\section*{Levinson's theorem in three dimensions}

\textbf{Lecturer.} A particle of mass $m$ and energy $E=\hbar^2k^2/2m$ moves in a real central potential $V(r)$. Put $U=(2m/\hbar^2)\,V$. Our premises are that $U$ is piecewise continuous for $r>0$, that $|rU|\le B$ for some constant $B$, and that $U=0$ for $r>R$. With primes for $r$-derivatives, the reduced radial function of angular momentum $l$ obeys
\begin{equation}\label{radial}
u''=\Big[\frac{l(l+1)}{r^2}+U(r)-k^2\Big]u .
\end{equation}
We shall prove that the phase shift $\delta_l(k)$ counts the bound states.

\textbf{Student.} A phase shift is defined modulo $\pi$. How can it count anything?

\textbf{Lecturer.} Choose it continuous for $k>0$; the ambiguity then cancels in $\delta_l(0)-\delta_l(\infty)$. To find this difference we build an analytic function whose phase is $-\delta_l$. Start with two free solutions, made of spherical Bessel and Neumann functions:
\begin{equation}
v=k^{-l}\,r\,j_l(kr),\qquad w=k^{l+1}r\,[\,i\,j_l(kr)-y_l(kr)\,].
\end{equation}
The first is entire and even in $k$, and behaves as $r^{l+1}/(2l+1)!!$ at small $r$. The second is $e^{ikr}$ times a polynomial in $k$ and $1/r$. It behaves as $(2l-1)!!\,r^{-l}$ at small $r$, with $(-1)!!=1$, and as $k^le^{i(kr-l\pi/2)}$ at large $r$. With $W[f,g]=fg'-f'g$, the small-$r$ forms give $W[w,v]=1$.

Variation of constants gives the regular solution $\varphi$ of \eqref{radial}, the one that starts out like $v$:
\begin{equation}\label{volterra}
\begin{aligned}
\varphi(r)&=v(r)+\int_0^r g(r,s)\,U(s)\,\varphi(s)\,ds,\\
g(r,s)&=v(r)w(s)-w(r)v(s).
\end{aligned}
\end{equation}
Define the Jost function by
\begin{equation}\label{jost}
F_l(k)=W[w,\varphi]_{r=R}=1+\int_0^R w\,U\varphi\,dr .
\end{equation}
The second form holds because $W[w,\varphi]'=wU\varphi$ and the Wronskian tends to $1$ at the origin.

\textbf{Student.} You allow $U$ to diverge like $1/r$, and $\varphi$ grows exponentially at complex $k$. Why should $F_l$ be well behaved?

\textbf{Lecturer.} Take $\eta=\operatorname{Im}k\ge0$ and $b(r)=r/(1+|k|r)$. The forms of the free solutions at small and large $|kr|$ give a constant $C$, depending on $l$, such that
\begin{equation}
|v|\le Ce^{\eta r}b^{\,l+1},\qquad |w|\le Ce^{-\eta r}b^{-l}.
\end{equation}
Since $b$ increases with $r$, we have $|g|\le2C^2e^{\eta(r-s)}b(r)^{l+1}b(s)^{-l}$ for $s\le r$. Iterate \eqref{volterra}. The $p$ integrations in the $p$th term are ordered, so that term is bounded by $Ce^{\eta r}b^{\,l+1}(2C^2J)^p/p!$, where
\begin{equation}
J=\int_0^R b\,|U|\,dr\le\frac{B\ln(1+|k|R)}{|k|}\le BR .
\end{equation}
The kernel $g$ solves the free equation with $k$-independent initial values at $r=s$, so it is entire and even in $k$, and so is every term. The series therefore converges uniformly on bounded sets of $k$ in both half planes. Hence $\varphi$ is entire and even, and $F_l$ is entire. In \eqref{jost} the two exponentials cancel, leaving
\begin{equation}\label{large}
|F_l-1|\le C^2Je^{2C^2J}\longrightarrow0
\qquad(|k|\to\infty,\ \operatorname{Im}k\ge0),
\end{equation}
uniformly in direction.

\textbf{Student.} I still see no phase shift.

\textbf{Lecturer.} For real $k\ne0$ and $r\ge R$, expand $\varphi$ in $w(k,r)$ and $w(-k,r)=w(k,r)^*$, whose Wronskian is $-2ik^{2l+1}$. Definition \eqref{jost} fixes the coefficients:
\begin{equation}\label{outside}
\varphi=\frac{i}{2k^{2l+1}}\big[F_l(k)\,w(-k,r)-F_l(-k)\,w(k,r)\big].
\end{equation}
Because $\varphi$ is real, $F_l(-k)=F_l(k)^*$. Writing $F_l=|F_l|e^{-i\delta_l}$ for $k>0$, we find at large $r$
\begin{equation}
\varphi\simeq\frac{|F_l|}{k^{l+1}}\sin\Big(kr-\frac{l\pi}{2}+\delta_l\Big),
\qquad S_l=e^{2i\delta_l}=\frac{F_l(-k)}{F_l(k)} .
\end{equation}
So $\delta_l$ is the phase shift. A zero of $F_l$ at real $k\neq0$ would remove both terms of \eqref{outside} and make $\varphi$ vanish identically, which contradicts its form at the origin. The continuous choice of $\delta_l$ thus exists, and \eqref{large} lets us adopt the convention $\delta_l(\infty)=0$.

\textbf{Student.} And the zeros above the real axis? They could lie anywhere.

\textbf{Lecturer.} At such a zero $\varphi=cw$ for $r\ge R$, with $c\ne0$, so $\varphi$ decays exponentially. It is then an eigenfunction of a self-adjoint Hamiltonian, and $k^2$ is real: $k=i\kappa$ with $\kappa>0$. Conversely, a state of negative energy is both regular and decaying, so its Wronskian \eqref{jost} vanishes. By \eqref{large} these zeros lie in a bounded region, and since $F_l$ is entire their number $N_l$ is finite.

\textbf{Student.} The argument principle counts zeros with multiplicity. A double zero would count one state twice.

\textbf{Lecturer.} They are simple. Let a dot denote $\partial/\partial k$. Differentiating \eqref{radial} gives $W[u,\dot u]'=-2ku^2$. Integrate this for $\varphi$ from the origin and for $w$ from infinity, where the respective Wronskians vanish:
\begin{equation}\label{norms}
W[\varphi,\dot\varphi]_R=-2k\int_0^R\varphi^2dr,\qquad
W[w,\dot w]_R=2k\int_R^\infty w^2dr .
\end{equation}
At the zero we may use $\varphi=cw$ at $R$, together with its $r$-derivative, so
\begin{equation}
\dot F_l=W[\dot w,\varphi]_R+W[w,\dot\varphi]_R
=-\frac{2k}{c}\int_0^\infty\varphi^2dr .
\end{equation}
This is nonzero, because $\varphi$ is real when $k^2$ is real.

\textbf{Student.} At $k=0$ your prefactor vanishes and the integral may diverge. What if $F_l(0)=0$?

\textbf{Lecturer.} Then the zero-energy solution $\varphi^{(0)}$ equals $cw^{(0)}$ outside, with $w^{(0)}=(2l-1)!!\,r^{-l}$ and $c\neq0$. We need the order $q$ of this zero.

For $l=0$ the solution tends to the constant $c$ and is not normalisable. Here $w=e^{ikr}$, so $\dot w=ir$ at $k=0$, while $\dot\varphi=0$ there because $\varphi$ is even. Thus
\begin{equation}
\dot F_0(0)=W[ir,c]=-ic\ne0,\qquad q=1 .
\end{equation}

For $l\ge1$ the tail $r^{-l}$ is square integrable, so $\varphi^{(0)}$ is a bound state of zero energy. The Bessel series have no term linear in $k$:
\begin{equation}
w=w^{(0)}+k^2w^{(2)}+O(k^3),\qquad
w^{(2)}=\frac{r^2\,w^{(0)}}{2(2l-1)} .
\end{equation}
Direct differentiation gives
\begin{equation}
W[w^{(2)},w^{(0)}]_R=-\frac{R\,w^{(0)}(R)^2}{2l-1}
=-\int_R^\infty (w^{(0)})^2dr .
\end{equation}
With $\varphi=\varphi^{(0)}+k^2\varphi^{(2)}+O(k^4)$, the first identity in \eqref{norms} gives $W[\varphi^{(0)},\varphi^{(2)}]_R=-\int_0^R(\varphi^{(0)})^2dr$. Adding the two contributions to \eqref{jost},
\begin{equation}
F_l(k)=-\frac{k^2}{c}\int_0^\infty(\varphi^{(0)})^2dr+O(k^3),\qquad q=2 .
\end{equation}
When $F_l(0)\ne0$, set $q=0$.

\textbf{Student.} But a contour along the real axis runs straight through that zero.

\textbf{Lecturer.} We pass above it. Go from $-K$ to $-\epsilon$, clockwise over a semicircle of radius $\epsilon$, on to $K$, and back along a large semicircle in the upper half plane. For small $\epsilon$ and large $K$ the contour encloses all $N_l$ zeros and no poles, so $\arg F_l$ increases by $2\pi N_l$.

The positive segment contributes $\delta_l(\epsilon)-\delta_l(K)$. The negative segment contributes the same, since $F_l(-k)=F_l(k)^*$ reverses the phase and $|k|$ is traversed in reverse. On the small semicircle $F_l$ behaves as a constant times $k^q$, which contributes $-\pi q$ as $\epsilon\to0$. By \eqref{large} the large semicircle contributes nothing as $K\to\infty$. Therefore
\begin{equation}
2\,[\delta_l(0)-\delta_l(\infty)]-\pi q=2\pi N_l ,
\end{equation}
where $\delta_l(0)$ is the limit from positive $k$. Let $n_l$ count the normalisable radial states with $E\le0$, so that $n_l=N_l+1$ if $q=2$ and $n_l=N_l$ otherwise. We obtain Levinson's theorem, for potentials that meet our three premises:
\begin{equation}\label{levinson}
\delta_l(0)-\delta_l(\infty)=
\begin{cases}
\pi\,(n_0+\tfrac12), & l=0\text{ and }F_0(0)=0,\\[2pt]
\pi\,n_l, & \text{otherwise.}
\end{cases}
\end{equation}

\textbf{Student.} Then try a proton in aluminium. If its screened potential binds a level, two electrons occupy it. Wouldn't that overscreen a single charge?

\textbf{Lecturer.} Count the continuum too. Model the metal as a uniform gas of independent electrons at zero temperature, with Fermi wave number $k_F$, and suppose that no $F_l(0)$ vanishes. In a large sphere of radius $L$, the levels lie where $kL-l\pi/2+\delta_l(k)$ is a multiple of $\pi$. The potential thus adds $\dot\delta_l/\pi$ to the mean number of levels per unit $k$, each with degeneracy $2(2l+1)$. The number of electrons it gathers is
\begin{equation}\label{friedel}
\begin{aligned}
Z&=2\sum_l(2l+1)\Big[n_l+\frac{\delta_l(k_F)-\delta_l(0)}{\pi}\Big]\\
&=\frac2\pi\sum_l(2l+1)\,\delta_l(k_F).
\end{aligned}
\end{equation}
The bound states cancel by \eqref{levinson}. Requiring complete screening, $Z=1$, gives the Friedel sum rule for the proton.

\textbf{Student.} Show me that cancellation in numbers.

\textbf{Lecturer.} Assume an electron density $n_e=180$~nm$^{-3}$ and the free electron mass, so that $k_F=(3\pi^2n_e)^{1/3}=17.5$~nm$^{-1}$. For the potential, assume that of a fixed proton inside a thin spherical shell of opposite charge and radius $R$. The numbers that follow belong to this model. With $a_0$ the Bohr radius,
\begin{equation}
U=-\frac{2}{a_0}\Big(\frac1r-\frac1R\Big)\quad(r\le R),\qquad U=0\quad(r>R),
\end{equation}
which meets our premises. Inside, \eqref{radial} is a Coulomb equation with shifted energy, solved by Kummer's function $M$:
\begin{equation}
\varphi=\frac{r^{l+1}e^{-\gamma r}}{(2l+1)!!}\,
M\Big(l+1-\frac{1}{\gamma a_0},\,2l+2,\,2\gamma r\Big),\qquad
\gamma^2=\frac{2}{a_0R}-k^2 .
\end{equation}
Insert this in \eqref{jost}, take $\delta_l=-\arg F_l$, and keep the terms of \eqref{friedel} through $l=5$. The condition $Z=1$ is met at $R=1.78\,a_0=0.0943$~nm, where, in radians,
\begin{equation}
\delta_0(k_F)=1.2798,\qquad
\delta_1(k_F)=0.0901,\qquad
\delta_2(k_F)=0.0040.
\end{equation}

\textbf{Student.} Now count the bound states without using the theorem.

\textbf{Lecturer.} Bargmann's inequality, valid for a central potential with finite $\int r|U|\,dr$, gives
\begin{equation}
N_l\le\frac{1}{2l+1}\int_0^R r|U|\,dr=\frac{R}{(2l+1)\,a_0}.
\end{equation}
Since $R<2a_0$, there is at most one $s$ level and none with $l\ge1$. The same holds for a slightly deeper well, which excludes zero-energy states with $l\ge1$, because deepening would take them to negative energy. Next, $F_0(i\kappa)$ is real, equals $-0.0768$ at $\kappa=0$ and tends to $1$, so it has a zero. This lies at $\kappa a_0=0.176$, a binding energy $\hbar^2\kappa^2/2m=0.419$~eV. Hence $n_0=1$, and no $F_l(0)$ vanishes.

Independently, following the phase of $F_0$ numerically from its principal value at $k=25\,k_F$ down to $k=0$ gives $\delta_0(0)/\pi=1.000$, as \eqref{levinson} requires.

The phase shifts $\delta_l/\pi$ for $l=0,1,2$ are plotted against $k/k_F$ on a logarithmic axis, with $R=1.78\,a_0$ held fixed. The $s$ wave starts from $n_0=1$, has dropped to 0.407 at $k_F$, and falls slowly towards zero at large $k$. The $p$ and $d$ waves, which have no bound state, start from zero and stay small.

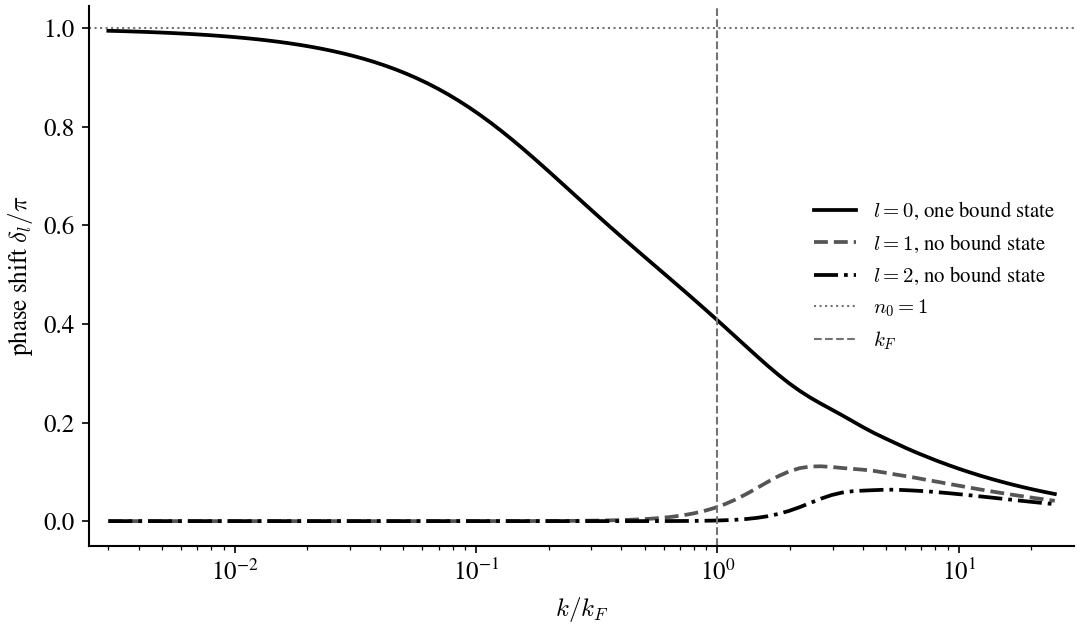

In the first line of \eqref{friedel}, the bound level holds your two electrons. The occupied $s$ continuum loses $1.185$ electrons, and the higher partial waves gain $0.185$. The total is the one electron that screens the proton.